# Anomalous dimension of the electron's scalar density: the missing $Z_2$

The attempt in section 2 is **wrong**. It omits the wave-function factor $Z_2$ and finds that the renormalised scalar density $S$ runs with the anomalous dimension $(3+\xi)\alpha/2\pi$, which depends on the gauge parameter $\xi$. The correct one-loop value is $3\alpha/2\pi$, and it cancels the running of the electron mass.

## 1. Conventions

The theory is QED with one Dirac field, the electron. We set $\hbar=c=1$, use the metric $(+,-,-,-)$, and write $\alpha=e^2/4\pi$, $a=\alpha/4\pi$ and $\hat k=k_\mu\gamma^\mu$. Loops are evaluated in $d=4-2\epsilon$ dimensions with minimal subtraction at the scale $\mu$. Each renormalisation factor is then 1 plus poles in $\epsilon$ and is independent of the mass. We work to one loop, with $\alpha\ll1$ and $|\xi|\alpha\ll1$.

The vertex is $-ie\gamma^\mu$, the electron propagator is $i/(\hat k-m)$, and the photon propagator is

$$\frac{-iP_{\mu\nu}}{k^2},\qquad P_{\mu\nu}=g_{\mu\nu}-(1-\xi)\frac{k_\mu k_\nu}{k^2}.$$

Feynman gauge is $\xi=1$ and Landau gauge is $\xi=0$. Bare quantities carry the label $B$ and do not depend on $\mu$:

$$\psi_B=Z_2^{1/2}\psi,\qquad m_B=Z_m m,\qquad e_B^2=\frac{\mu^{2\epsilon}e^2}{Z_3},\qquad \xi_B=Z_3\,\xi. \tag{1}$$

Here $Z_3$ renormalises the photon field, and the last two relations follow from the Ward identity.

Let $\Gamma_n$ be the antisymmetrised product of $n$ Dirac matrices. In four dimensions $n=0,1,2,3,4$ give the scalar, vector, tensor, axial vector and pseudoscalar, and we take these products as the definitions in $d$ dimensions. The renormalised operator $O_n$ and the anomalous dimensions are defined by

$$O_{n,B}=\bar\psi_B\Gamma_n\psi_B=Z_O\,O_n,\qquad \eta_n=\frac{d\ln O_n}{d\ln\mu},\qquad \eta_{\rm mass}=\frac{d\ln m}{d\ln\mu}. \tag{2}$$

The factor $Z_O$, one for each $n$, is fixed by the one-particle-irreducible function $\Lambda_n$ with one insertion of $O_n$ and two amputated, renormalised electron legs. Thus $\eta_n$ is the coefficient of the operator itself in its evolution equation. Admixtures of operators without electron fields, which come from closing the bilinear into a loop, are not part of $\eta_n$. For the scalar density $S=O_0$, gauge invariance and dimension restrict the admixture to $m^3$ times the unit operator, which we remove by subtracting the vacuum expectation value.

One rule turns poles into running. Equation (1) gives $da/d\ln\mu=-2\epsilon a+O(a^2)$ and $d\xi/d\ln\mu=O(a)$. If $X_B=ZX$ is independent of $\mu$ and $Z=1+ba/\epsilon$, then to first order

$$\frac{d\ln X}{d\ln\mu}=-\frac{d\ln Z}{d\ln\mu}=2ba=\frac{\alpha}{2\pi}\,b. \tag{3}$$

## 2. The wrong attempt

> **This attempt is wrong.** The lines labelled W carry the error. Equations (4) to (7) are correct and are used again below.

**Step 1: the vertex graph.** At one loop a photon joins the two electron lines on either side of the insertion. The graph diverges logarithmically, so its ultraviolet pole is independent of the mass and the external momenta. For an inserted matrix $X$ the pole is that of

$$J[X]=-ie^2\mu^{2\epsilon}\int\frac{d^dk}{(2\pi)^d}\,\gamma^\mu\,\frac{\hat kX\hat k}{(k^2)^2}\,\gamma^\nu\,\frac{P_{\mu\nu}}{k^2}. \tag{4}$$

The prefactor is $(-ie)^2\,i^2\,(-i)=-ie^2$, from two vertices, two electron propagators and one photon propagator. We write $\doteq$ for equality of ultraviolet poles. With an auxiliary squared mass $\Delta$ to regulate small $k$, the basic integral is

$$\mu^{2\epsilon}\int\frac{d^dk}{(2\pi)^d}\frac{1}{(k^2-\Delta)^2}=\frac{i\,\Gamma(\epsilon)}{16\pi^2}\left(\frac{4\pi\mu^2}{\Delta}\right)^{\epsilon}\doteq\frac{i}{16\pi^2\epsilon}, \tag{5}$$

where $\Gamma(\epsilon)$ is Euler's gamma function. Multiplication by $-ie^2$ turns this pole into $a/\epsilon$.

**Step 2: the Dirac algebra.** A component of $\Gamma_n$ is a product of $n$ different Dirac matrices. Moving $\gamma^\mu$ through it gives the sign $(-1)^{n-1}$ for the $n$ values of $\mu$ that occur in the product, and $(-1)^n$ for the other $d-n$. Hence

$$\gamma^\mu\Gamma_n\gamma_\mu=(-1)^n(d-2n)\,\Gamma_n. \tag{6}$$

The pole is simple, so its residue can be evaluated at $d=4$. In the $g_{\mu\nu}$ part of (4), the angular average replaces $k_\rho k_\sigma$ by $k^2g_{\rho\sigma}/4$. Using (6) twice gives

$$\tfrac14\gamma^\mu\gamma^\rho\Gamma_n\gamma_\rho\gamma_\mu=(n-2)^2\,\Gamma_n.$$

In the $k_\mu k_\nu$ part, $\hat k\hat k\,\Gamma_n\hat k\hat k=(k^2)^2\Gamma_n$, which contributes $-(1-\xi)\Gamma_n$. Together,

$$J[\Gamma_n]\doteq\frac{a}{\epsilon}\,v_n\Gamma_n,\qquad v_n=(n-2)^2-1+\xi. \tag{7}$$

**Step 3: removing the pole (wrong).** The attempt argues that the external legs are amputated, so that the electron's field renormalisation can play no part. It identifies the bare operator with the product of the fields used in the Feynman rules:

$$O_{n,B}=\bar\psi\Gamma_n\psi=Z_O^{\rm w}\,O_n. \tag{W1}$$

The superscript w marks wrong quantities. Requiring a finite $\Lambda_n$ then gives

$$\Lambda_n=\frac{1}{Z_O^{\rm w}}\left(1+\frac{a}{\epsilon}v_n\right)\Gamma_n+\text{finite},\qquad Z_O^{\rm w}=1+\frac{a}{\epsilon}v_n. \tag{W2}$$

**Step 4: the wrong answer.** Rule (3) with $b=v_n$ yields

$$\eta_n^{\rm w}=\frac{\alpha}{2\pi}\left[(n-2)^2-1+\xi\right],\qquad \eta_0^{\rm w}=\frac{\alpha}{2\pi}(3+\xi). \tag{W3}$$

In Feynman gauge the scalar density would have the anomalous dimension $2\alpha/\pi$.

## 3. The symptom

### The answer depends on the gauge

The bare bilinear is unchanged by a local phase rotation of $\psi_B$. Its correlation functions with gauge-invariant operators are therefore independent of $\xi$, and so are the poles that $Z_O$ removes from them. Yet (W3) gives $2\alpha/\pi$ at $\xi=1$, $3\alpha/2\pi$ at $\xi=0$ and zero at $\xi=-3$. A choice of gauge would switch off the running of a gauge-invariant operator.

### The answer fails the check against the mass

Differentiate a renormalised Green function with respect to $\ln m$ at fixed $e$, $\xi$ and $\mu$. Since the $Z$ factors do not depend on $m$, this inserts $-i\int d^dx\,m_B\bar\psi_B\psi_B$. The derivative of a finite function is finite, so $m_B\bar\psi_B\psi_B=Z_mZ_O\,mS$ has finite insertions. The product $Z_mZ_O$ is thus finite, and because it has the form 1 plus poles, it equals 1. It follows that

$$mS=m_B\bar\psi_B\psi_B,\qquad \eta_0+\eta_{\rm mass}=0. \tag{8}$$

To apply this check we need $\eta_{\rm mass}$. With the one-loop self-energy graph written as $-i\Sigma$,

$$\Sigma(p)=-ie^2\mu^{2\epsilon}\int\frac{d^dk}{(2\pi)^d}\,\gamma^\mu\,\frac{1}{\hat k+\hat p-m}\,\gamma^\nu\,\frac{P_{\mu\nu}}{k^2}.$$

At large $k$ the propagator expands as

$$\frac{1}{\hat k+\hat p-m}=\frac{\hat k}{k^2}-\frac{\hat k(\hat p-m)\hat k}{(k^2)^2}+O(k^{-3}).$$

The first term is odd in $k$ and integrates to zero, and the remainder converges in the ultraviolet. The second term gives $-J[\hat p-m]$. Here $\hat p$ has rank 1, with $v_1=\xi$, and $m$ has rank 0, with $v_0=3+\xi$. Therefore

$$\Sigma(p)\doteq\frac{a}{\epsilon}\left[-\xi\,\hat p+(3+\xi)\,m\right]. \tag{9}$$

The renormalised inverse propagator is proportional to $Z_2\hat p-Z_2Z_m m-\Sigma(p)$. Its $\hat p$ term is finite if $Z_2=1-\xi a/\epsilon$, and its mass term is finite if $Z_2Z_m=1-(3+\xi)a/\epsilon$. With rule (3),

$$Z_2=1-\xi\,\frac{a}{\epsilon},\qquad Z_m=1-3\,\frac{a}{\epsilon},\qquad \eta_{\rm mass}=-\frac{3\alpha}{2\pi}. \tag{10}$$

The mass runs independently of $\xi$. The attempt gives

$$\eta_0^{\rm w}+\eta_{\rm mass}=\frac{\xi\alpha}{2\pi},$$

which contradicts (8) for every $\xi\neq0$.

The same remainder appears for the vector current. The Ward identity makes the irreducible insertion of $\bar\psi_B\gamma^\mu\psi_B$ between renormalised electron legs finite, so $\eta_1=0$, whereas (W3) gives $\xi\alpha/2\pi$. The discrepancy is the same for two different Dirac structures, and its coefficient $\xi$ is that of the pole in $Z_2$, with the sign reversed.

## 4. The faulty line

The error enters at **(W1)**. By (1) and (2), the bare operator is

$$O_{n,B}=Z_2\,\bar\psi\Gamma_n\psi. \tag{11}$$

Each of the two fields inside the operator supplies $Z_2^{1/2}$. Amputation removes the propagators on the external legs and leaves these two factors in place.

The factor found in (W2) does make $\Lambda_n$ finite, but it is $Z_O/Z_2$ and not $Z_O$. Step 4 then applies rule (3) to $\bar\psi\Gamma_n\psi$ as though that product were independent of $\mu$. From (10) and (11), it runs:

$$\frac{d\ln(\bar\psi\Gamma_n\psi)}{d\ln\mu}=-\frac{d\ln Z_2}{d\ln\mu}=-\frac{\xi\alpha}{2\pi}.$$

This is the term missing from (W3).

Three checks consequently fail to detect the slip. The poles of $\Lambda_n$ cancel in the wrong attempt too. In Landau gauge $Z_2=1$ at one loop, so (W3) gives the correct value there. Finally, the missing term is independent of $n$ and drops out of any difference of two anomalous dimensions. Keeping $\xi$ as a symbol and testing (8) does detect it.

## 5. The mended derivation

Equations (2) and (11) give $O_n=(Z_2/Z_O)\,\bar\psi\Gamma_n\psi$. With the vertex pole (7), the irreducible function is

$$\Lambda_n=\frac{Z_2}{Z_O}\left(1+\frac{a}{\epsilon}v_n\right)\Gamma_n+\text{finite}.$$

Insert $Z_2$ from (10) and require the pole to cancel:

$$Z_O=1+\frac{a}{\epsilon}(v_n-\xi)=1+\frac{a}{\epsilon}\left[(n-2)^2-1\right].$$

The gauge parameter has dropped out. Rule (3) now applies, because $O_{n,B}$ is independent of $\mu$, and gives

$$\boxed{\;\eta_n=\frac{\alpha}{2\pi}\left[(n-2)^2-1\right]\;} \tag{12}$$

For the scalar density $\eta_0=3\alpha/2\pi=-\eta_{\rm mass}$, so $mS$ is renormalisation-group invariant, as (8) requires. For the vector current $\eta_1=0$, as the Ward identity requires.

To integrate (12), use the one-loop beta function of QED with one Dirac fermion of unit charge, $d\alpha/d\ln\mu=2\alpha^2/3\pi$. With $\alpha_1=\alpha(\mu_1)$ and $L=\ln(\mu_2/\mu_1)$, its solution is

$$r\equiv\frac{\alpha(\mu_2)}{\alpha_1}=\frac{1}{1-2\alpha_1L/3\pi}. \tag{13}$$

Dividing (12) by the beta function gives $d\ln O_n/d\ln\alpha=p_n$, with the constant $p_n=\tfrac34[(n-2)^2-1]$. A Wilson coefficient $C_n$ is the coefficient of $O_n$ in an effective Lagrangian. We keep it to first order and leave aside the admixtures defined in section 1. The product $C_nO_n$ is then independent of $\mu$, and

$$\frac{O_n(\mu_2)}{O_n(\mu_1)}=r^{\,p_n},\qquad \frac{C_n(\mu_2)}{C_n(\mu_1)}=r^{-p_n},\qquad \frac{m(\mu_2)}{m(\mu_1)}=r^{-9/4}. \tag{14}$$

These relations assume $\alpha(\mu)\ll1$ over the whole interval.

| Operator | $n$ | One-loop $\eta_n$ | $p_n$ |
|---|---|---|---|
| scalar, pseudoscalar | 0, 4 | $3\alpha/2\pi$ | $9/4$ |
| vector, axial vector | 1, 3 | $0$ | $0$ |
| tensor | 2 | $-\alpha/2\pi$ | $-3/4$ |

## 6. Size of the error for the scalar density

The wrong and correct anomalous dimensions are in the ratio

$$\frac{\eta_0^{\rm w}}{\eta_0}=1+\frac{\xi}{3}.$$

In Feynman gauge the attempt is too large by one third, however small $\alpha$ is.

To accumulate the error over a range of scales, we need the running of $\xi$. By (1), $e_B^2\xi_B=\mu^{2\epsilon}e^2\xi$, so in four dimensions $\alpha\xi$ is independent of $\mu$. The excess $\xi\alpha/2\pi$ is therefore the constant $\xi_1\alpha_1/2\pi$, where $\xi_1=\xi(\mu_1)$. Integrating (W3) gives

$$\frac{S^{\rm w}(\mu_2)}{S^{\rm w}(\mu_1)}=r^{9/4}D,\qquad D=\left(\frac{\mu_2}{\mu_1}\right)^{\xi_1\alpha_1/2\pi}. \tag{15}$$

Combined with the mass from (14), the product $mS^{\rm w}$ changes by the factor $D$, although (8) requires it to stay constant.

The following numbers belong to the model in which the electron is the sole charged particle. The starting coupling is assumed equal to the fine-structure constant, $1/\alpha_1$ = 137.04, and we take $\mu_2/\mu_1$ = 100000. Then $L$ = 11.51 and $r$ = 1.0182. The correct anomalous dimension at $\mu_1$ is $\eta_0$ = 0.00348. Between the two scales the scalar density is multiplied by 1.0413 and the mass by 0.9603, and their product is unchanged.

The factor $S(\mu_2)/S(\mu_1)$ is plotted against $\mu_2/\mu_1$ at fixed $1/\alpha_1$ = 137.04, both for the correct result $r^{9/4}$, which holds in every gauge, and for the attempt's $r^{9/4}D$ from (15). The wrong curves fan out with the starting gauge: the density grows too fast for $\xi_1=1$ and $\xi_1=3$, and hardly runs at all for $\xi_1=-3$. Only in Landau gauge does the attempt fall on the correct curve.

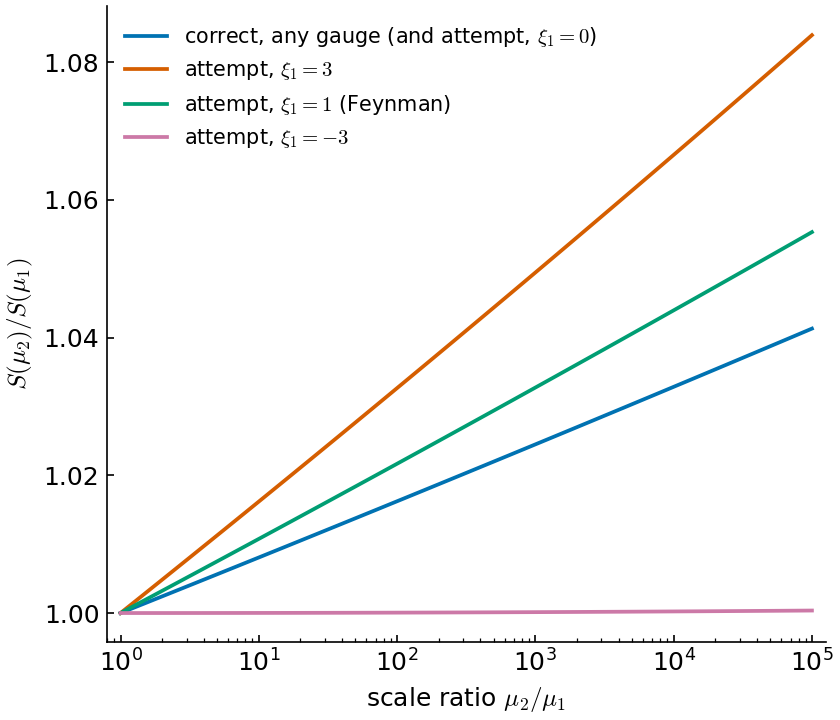

| $\xi_1$ | Wrong $\eta_0^{\rm w}$ at $\mu_1$ | $\eta_0^{\rm w}/\eta_0$ at $\mu_1$ | Wrong factor $r^{9/4}D$ | False drift $D-1$ of $mS$ |
|---|---|---|---|---|
| $-3$ | 0 | 0 | 1.0004 | −3.93 % |
| 0 (Landau) | 0.00348 | 1 | 1.0413 | 0 |
| 1 (Feynman) | 0.00465 | 4/3 | 1.0553 | 1.35 % |
| 3 | 0.00697 | 2 | 1.0839 | 4.09 % |

Starting in Feynman gauge, the attempt predicts that the scalar density grows by 5.53 %, against the correct 4.13 %. A scalar Wilson coefficient evolved from $\mu_1$ to $\mu_2$ with (W3) is the correct one divided by $D$. Multiplied by the correct matrix element at $\mu_2$, it gives an amplitude that is too small by 1.33 %, and a rate proportional to $|C_0|^2$ that is too small by 2.64 %.